\section*{Hot bands of a doubly degenerate bend and the constancy of their sum}

\paragraph{The premises.}
The molecule is linear, is in a $^1\Sigma$ electronic state and has two different ends, so that nuclear spin gives every level the same weight. Its bend is an isotropic two-dimensional harmonic oscillator of wavenumber $\omega$ and angular frequency $\Omega=2\pi c\omega$. The mass-weighted normal coordinates $Q_X,Q_Y$ are perpendicular to the axis, their momenta are $\Pi_X,\Pi_Y$, and the transverse dipole moment is linear in them:
\begin{equation}
H=\tfrac12\left(\Pi_X^2+\Pi_Y^2\right)+\tfrac12\Omega^2\left(Q_X^2+Q_Y^2\right),
\qquad \mu_X=\mu' Q_X,\quad \mu_Y=\mu' Q_Y .
\end{equation}
The axial dipole component is independent of $Q_X,Q_Y$. The stretching modes are separable and do not affect $\mu'$, so their populations sum to one and drop out. The molecule rotates as a rigid rotor with the same constant $B$, a wavenumber, in all vibrational states. The gas is dilute, isotropic and in thermal equilibrium, and it absorbs weak light by first-order electric-dipole transitions. We use SI units and write
\begin{equation}
x=\frac{hc\omega}{kT},\qquad r=e^{-x},\qquad b=\frac{hcB}{kT}.
\end{equation}
The \emph{narrow-band limit} means $B\to0$ at fixed $\omega$ and $T$.

\paragraph{What is meant by intensity.}
Intensity here is the net absorption cross-section per molecule, integrated over wavenumber. For two single states $i,f$ with term values $E_i,E_f$ (energies divided by $hc$) and fractional populations $p_i,p_f$, the golden rule gives
\begin{equation}\label{eq:line}
S_{fi}=K\,(E_f-E_i)\,(p_i-p_f)\,\bigl|\langle f|\boldsymbol{\mu}|i\rangle\bigr|^2,
\qquad K=\frac{2\pi^2}{3\varepsilon_0hc}.
\end{equation}
The squared modulus is summed over the three space-fixed components, and the $1/3$ in $K$ is the isotropic average. For $E_f>E_i$ the term in $p_i$ is absorption and the term in $p_f$ is stimulated emission. Each pair of states is counted once, and degeneracies enter through the sum over states.

\paragraph{Where the degeneracy $v+1$ comes from.}
Write $Q_X=q_0(a_X+a_X^\dagger)$ and $\Pi_X=i\Omega q_0(a_X^\dagger-a_X)$ with $q_0^2=\hbar/2\Omega$, and likewise for $Y$. The combinations $a_\pm=(a_X\mp ia_Y)/\sqrt2$ are the annihilation operators of two independent oscillators. With $n_\pm=a_\pm^\dagger a_\pm$, substitution gives
\begin{equation}
H=\hbar\Omega\,(n_++n_-+1),\qquad Q_X\Pi_Y-Q_Y\Pi_X=\hbar\,(n_+-n_-).
\end{equation}
The vibrational quantum number is therefore $v=n_++n_-$, and the angular momentum about the axis, in units of $\hbar$, is $l=n_+-n_-$. Thus $n_\pm=(v\pm l)/2$. At fixed $v$, $n_+$ runs from $0$ to $v$, which gives the $v+1$ states $l=-v,-v+2,\dots,v$. Throughout, $l$ carries its sign.

\paragraph{Where the denominator 4 comes from.}
The circular components of the displacement are
\begin{equation}
Q_\pm=\frac{Q_X\pm iQ_Y}{\sqrt2}=q_0\left(a_\pm^\dagger+a_\mp\right).
\end{equation}
This change of components is unitary, so it preserves the summed squared matrix elements. Each term changes one of $n_\pm$ by one unit, whence $\Delta v=\pm1$ and $\Delta l=\pm1$. Let $s=\pm1$ denote the change of $l$ in an upward step. From $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$,
\begin{equation}
\bigl|\langle v+1,l+s|\mu'Q_s|v,l\rangle\bigr|^2=\mu'^2q_0^2\,(n_s+1)=\mu'^2q_0^2\,\frac{v+sl+2}{2}.
\end{equation}
The fundamental leads from $v=0$ to both $l=+1$ and $l=-1$, so its whole squared moment is $\mu_{01}^2=2\mu'^2q_0^2=\hbar\mu'^2/\Omega$. Division by it gives the vibrational factors
\begin{equation}\label{eq:f}
f_s(v,l)=\frac{v+sl+2}{4},\qquad f_+(v,l)+f_-(v,l)=\frac{v+2}{2}.
\end{equation}
One factor 2 in the denominator comes from $n_s=(v+sl)/2$, the other from the two components of the fundamental.

\paragraph{What the rotational lines add up to.}
A rovibrational state is the product of $|v,l\rangle$ and a symmetric-top function $|J,l,m\rangle$, where $J\ge|l|$ and $m$ is the space-fixed projection. Its term value is
\begin{equation}
E=\omega(v+1)+B\left[J(J+1)-l^2\right].
\end{equation}
The Wigner--Eckart theorem, applied to the direction cosines, factorises the strength into $f_s$ and a H\"onl--London factor, which is a squared Clebsch--Gordan coefficient:
\begin{equation}
\sum_{m'}\bigl|\langle v+1,l+s,J',m'|\boldsymbol{\mu}|v,l,J,m\rangle\bigr|^2=\mu_{01}^2\,f_s\,C_{J'}^2,
\qquad C_{J'}=\langle J,l;1,s|J',l+s\rangle .
\end{equation}
The $C_{J'}$ expand the product state $|J,l\rangle|1,s\rangle$ of two angular momenta $\mathbf J$ and $\mathbf j$ in eigenstates of $(\mathbf J+\mathbf j)^2$. This state is normalised, and the mean of $\mathbf J\cdot\mathbf j$ in it is $ls$, because the transverse components average to zero. Hence
\begin{equation}
\sum_{J'}C_{J'}^2=1,\qquad \sum_{J'}C_{J'}^2\,J'(J'+1)=J(J+1)+2+2ls .
\end{equation}
Since $(l+s)^2-l^2=2ls+1$, the rotational term changes on average by $B[(2+2ls)-(2ls+1)]=B$, whatever $J$ and $l$ are. Absorption from any state thus has the strength-weighted mean wavenumber $\omega+B$. The same argument, started from an upper state, gives a mean term change $-\omega+B$, that is, emission at the mean wavenumber $\omega-B$. The downward step has the same vibrational factor as the upward one, since their matrix elements are complex conjugates.

Let $P_{v,l}$ be the population of $|v,l\rangle$, summed over $J$ and $m$. Summing the two terms of Eq.~\eqref{eq:line} separately over all lines of $(v,l)\to(v+1,l+s)$ gives
\begin{equation}\label{eq:band}
S_s(v,l)=S_{\mathrm{ref}}\,f_s(v,l)\left[\left(1+\frac B\omega\right)P_{v,l}-\left(1-\frac B\omega\right)P_{v+1,l+s}\right],
\end{equation}
with the temperature-independent scale
\begin{equation}
S_{\mathrm{ref}}=K\omega\mu_{01}^2=\frac{\mu'^2}{6\varepsilon_0c^2}.
\end{equation}

\paragraph{Why the missing levels $J<|l|$ leave the populations unchanged in the limit.}
Boltzmann's law gives $P_{v,l}\propto r^vZ_l$, with the rotational sum
\begin{equation}
Z_l=\sum_{J\ge|l|}(2J+1)\,e^{-b[J(J+1)-l^2]}.
\end{equation}
Put $t_J=b(J^2-l^2)$, so that $t_{|l|}=0$ and $t_{J+1}-t_J=b(2J+1)$. Then
\begin{equation}
bZ_l=e^{b/2}\sum_{J\ge|l|}(t_{J+1}-t_J)\,e^{-(t_J+t_{J+1})/2}.
\end{equation}
The sum is a midpoint sum for $\int_0^\infty e^{-t}\,dt=1$. It does not exceed 1, because $e^{-t}$ is convex, and on any bounded range of $t$ its steps shrink to zero with $b$. Therefore $bZ_l\to1$ for every $l$, and the common bound $e^{b/2}$ allows the limit to be taken term by term in sums over $v$. In the narrow-band limit $Z_l$ cancels on normalisation.

Differentiating the geometric series $\sum_v r^v=(1-r)^{-1}$ once and twice gives, for $0<r<1$,
\begin{equation}\label{eq:series}
\sum_{v=0}^\infty(v+1)\,r^v=\frac1{(1-r)^2},\qquad
\sum_{v=0}^\infty\frac{(v+1)(v+2)}2\,r^v=\frac1{(1-r)^3}.
\end{equation}
The first series is the partition function of the bend, counted from $v=0$. The populations of one state and of the whole level $v$ are thus
\begin{equation}\label{eq:pop}
P_{v,l}=(1-r)^2r^v,\qquad P_v=(v+1)\,e^{-vx}\left(1-e^{-x}\right)^2 .
\end{equation}
The second series gives $\langle v+2\rangle/2=1/(1-r)$, so that $\langle v\rangle=2r/(1-r)$.

\paragraph{How a single hot band is counted.}
In the narrow-band limit the bracket in Eq.~\eqref{eq:band} becomes $P_{v,l}(1-r)$. The stimulated-emission factor $1-r$ is the same for every band because the levels are equally spaced. A band labelled $(v+1)^{|l|\pm1}\leftarrow v^{|l|}$ consists of two mirror-image transitions, $(l,s)$ and $(-l,-s)$, with equal $f_s$. Its intensity is
\begin{equation}\label{eq:W}
S_{\mathrm{band}}=S_{\mathrm{ref}}\,W\,r^v(1-r)^3,\qquad W=\frac{v\pm|l|+2}{2},
\end{equation}
where the lower sign requires $|l|\ge1$. The weight $W$ already contains the degeneracy of the lower level. The fundamental has $W=1$, so a hot band ($v\ge1$) has $Wr^v$ times its intensity. The fundamental itself is $S_{\mathrm{ref}}(1-r)^3$, which identifies $S_{\mathrm{ref}}$ as its low-temperature value. Two powers of $1-r$ come from the partition function and the third from stimulated emission.

\paragraph{Why the sum does not depend on temperature.}
By Eq.~\eqref{eq:f}, each of the $v+1$ states of level $v$ has the total upward factor $(v+2)/2$. In the narrow-band limit all bands starting from that level together have
\begin{equation}\label{eq:level}
S_{v\to v+1}=S_{\mathrm{ref}}\,\frac{(v+1)(v+2)}2\,r^v(1-r)^3 .
\end{equation}
The second series of Eq.~\eqref{eq:series} cancels the factor $(1-r)^3$:
\begin{equation}\label{eq:total}
S_{\mathrm{tot}}=\sum_{v=0}^\infty S_{v\to v+1}=S_{\mathrm{ref}}=\frac{\mu'^2}{6\varepsilon_0c^2}.
\end{equation}
The hot bands gain what the fundamental loses. Absorption without stimulated emission would sum to $S_{\mathrm{ref}}/(1-r)$, which grows with $T$; emission subtracts $S_{\mathrm{ref}}\,r/(1-r)$. The invariant is an intensity per molecule: for an ideal gas at fixed pressure, the number density and hence the integrated absorption coefficient fall as $1/T$.

The hot bands carry the fraction $1-(1-r)^3$ of the total. They outweigh the fundamental when $(1-r)^3<1/2$, that is, above
\begin{equation}\label{eq:Thalf}
T_{1/2}=-\frac{hc\omega}{k\ln\left(1-2^{-1/3}\right)}.
\end{equation}

\paragraph{What lies behind the cancellation, and what a finite $B$ leaves.}
Sum Eq.~\eqref{eq:band} over all bands and collect the terms containing a given $P_{v,l}$. As a lower state, $|v,l\rangle$ has the total factor $(v+2)/2$. As an upper state it has the factors $f_s(v-1,l-s)=(v+sl)/4$, which vanish when the lower state does not exist and add up to $v/2$. Hence, for finite $B$,
\begin{equation}\label{eq:finite}
\frac{S_{\mathrm{tot}}}{S_{\mathrm{ref}}}
=\sum_{v,l}P_{v,l}\left[\left(1+\frac B\omega\right)\frac{v+2}2-\left(1-\frac B\omega\right)\frac v2\right]
=1+\frac B\omega\bigl(1+\langle v\rangle\bigr).
\end{equation}
The leading 1 arises state by state from $(v+2)/2-v/2=1$, which expresses the commutators $[a_\pm,a_\pm^\dagger]=1$. Every state makes the same net contribution to it, so redistributing the molecules among the states cannot change it. To first order in $B$ we may insert $\langle v\rangle=2r/(1-r)$ and obtain
\begin{equation}\label{eq:first}
\frac{S_{\mathrm{tot}}}{S_{\mathrm{ref}}}\simeq1+\frac B\omega\coth\frac x2 .
\end{equation}
The invariance in Eq.~\eqref{eq:total} is thus a result for a harmonic bend with a linear dipole moment in the narrow-band limit.

\paragraph{Illustration: a model of the $\nu_2$ system of N$_2$O at 600 K.}
Take a molecule that obeys the premises, with the assumed values $\omega=590$~cm$^{-1}$ and $B=0.4$~cm$^{-1}$; the numbers that follow belong to this model. Then $x=1.41$ and $r=0.243$. By Eq.~\eqref{eq:pop}, the levels $v=0,1,2$ hold 57.3\,\%, 27.8\,\% and 10.1\,\% of the molecules. Equations~\eqref{eq:W} and~\eqref{eq:level} give the narrow-band intensities:

\begin{center}
\begin{tabular}{lcr}
\hline
Band & Weight $W$ & $S/S_{\mathrm{ref}}$ (\%) \\
\hline
$1^1\leftarrow0^0$ & 1 & 43.4 \\
$2^0\leftarrow1^1$ & 1 & 10.5 \\
$2^2\leftarrow1^1$ & 2 & 21.1 \\
$3^1\leftarrow2^0$ & 2 & 5.1 \\
$3^1\leftarrow2^2$ & 1 & 2.6 \\
$3^3\leftarrow2^2$ & 3 & 7.7 \\
all bands from $v=3$ & 10 & 6.2 \\
all bands from $v\ge4$ & & 3.4 \\
\hline
\end{tabular}
\end{center}

The temperature lies above $T_{1/2}=538$~K of Eq.~\eqref{eq:Thalf}: the 42.7\,\% of the molecules with an excited bend give rise to bands that carry 56.6\,\% of the intensity. Absorption sums to $1.321\,S_{\mathrm{ref}}$ and stimulated emission removes $0.321\,S_{\mathrm{ref}}$, which leaves $S_{\mathrm{ref}}$. The rotational term of Eq.~\eqref{eq:first} adds 0.11\,\% to this total.

Compared with the fundamental, which weakens steadily on heating, the hot bands together gain exactly as much as it loses, so that the total stays at $S_{\mathrm{ref}}$. The figure shows these narrow-band intensities against $T$ at fixed $\omega=590$~cm$^{-1}$; the fundamental and the sum of the hot bands cross at $T_{1/2}=538$~K. The bands from $v=1$ and those from $v=2$ each pass through a maximum and then decline, as higher levels take over the intensity.

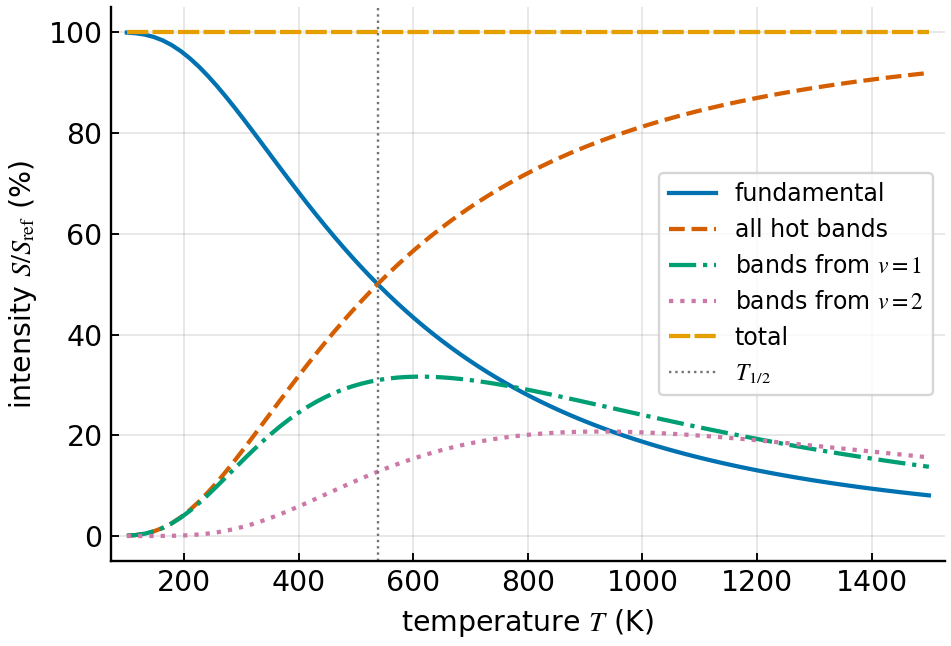

